# Loss budget of a 10 nm film capacitor

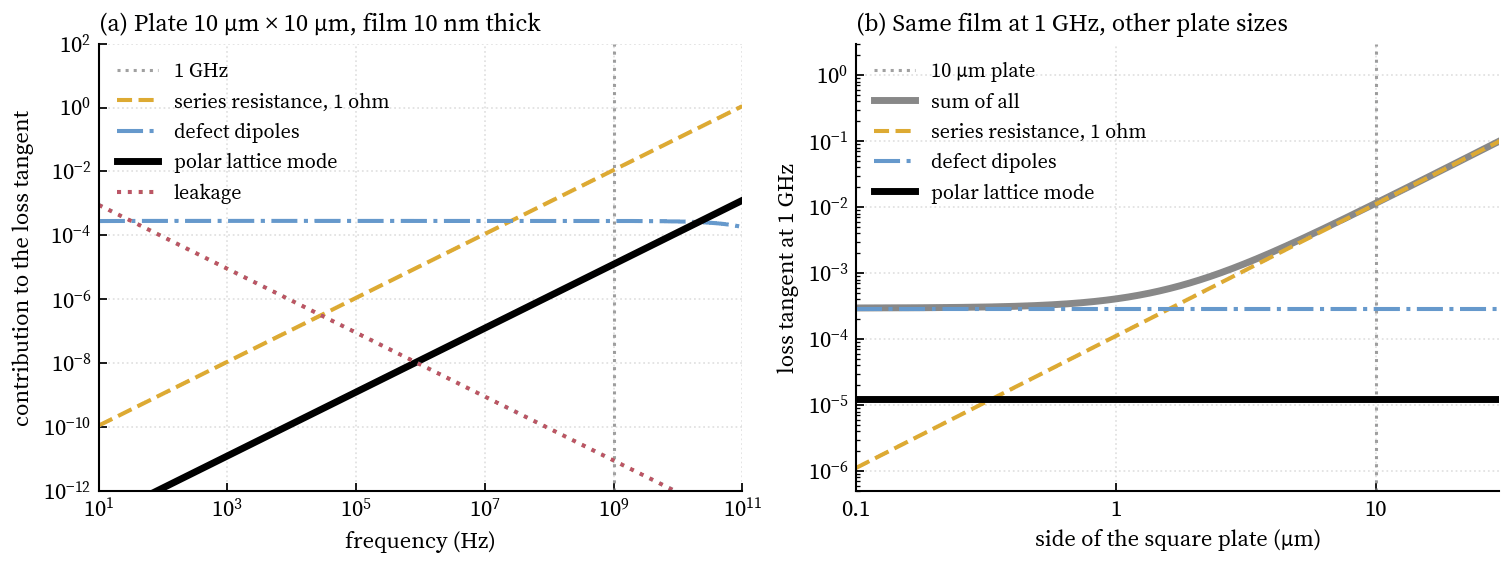

Model film, permittivity 20, loosely like hafnium oxide. Mode width and strength, defect response, leakage and the 1 ohm are all chosen values, not measurements.

In (a), follow the top edge of the bundle from left to right. Leakage holds it only for the first few tens of hertz, then the defect dipoles, then from a few times $10^7$ Hz the series resistance. The black line never gets there.

What catches my eye is that yellow and black run parallel. Both are proportional to frequency, so each should amount to a fixed delay $t$, with $\tan\delta = 2\pi f t$. Reading at the 1 GHz line:

- yellow: $1.1\times10^{-2}/(6.28\times10^{9}\ \mathrm{s^{-1}}) \approx 1.8$ ps
- black: $1.2\times10^{-5}/(6.28\times10^{9}\ \mathrm{s^{-1}}) \approx 2$ fs

The first should be the charging time $RC$. The plate has $C = 1.77$ pF, and with 1 ohm that gives 1.77 ps. Good. The second is the lag of the film's polarization caused by friction on the lattice mode. The ratio is about 900 at any frequency on this stretch, so tuning the frequency will never lift black above yellow.

Area can. At fixed resistance, $RC$ goes as the side squared, so the side must shrink by $\sqrt{900} = 30$, from 10 µm to about 0.33 µm. Checked against the yellow–black crossing in (b): it fits.

But look at the grey curve above that crossing. It has already flattened, and the line it settles on is blue. A smaller plate at 1 GHz uncovers the defects, with the lattice still more than twenty times lower.

So two conditions are needed: a side below 0.33 µm to beat the resistance, and a frequency to the right of the blue–black crossing in (a) to beat the defects. The first doesn't move with frequency, because both delays are fixed; the second doesn't move with area, because both are properties of the film.

Try the far corner, 0.1 µm and 100 GHz:

| Contribution | Loss tangent |
|---|---|
| lattice, right edge of (a) | $1.2\times10^{-3}$ |
| defects, right edge of (a) | $0.2\times10^{-3}$ |
| resistance, left edge of (b) × 100 | $0.1\times10^{-3}$ |

The lattice has 80% of the total there. At 10 µm and 1 GHz it has about 0.1%.

Two assumptions carry this. The resistance stays at 1 ohm as the plate shrinks; a contact resistance growing as 1/area would keep $RC$ constant and make yellow flat in (b). And the black line uses the friction seen at the 6 THz resonance all the way down, so its height is an estimate.

Next: small plates, swept upward in frequency. A loss that starts flat and then turns up is the thing to look for, with several plate sizes to tell lattice from leads.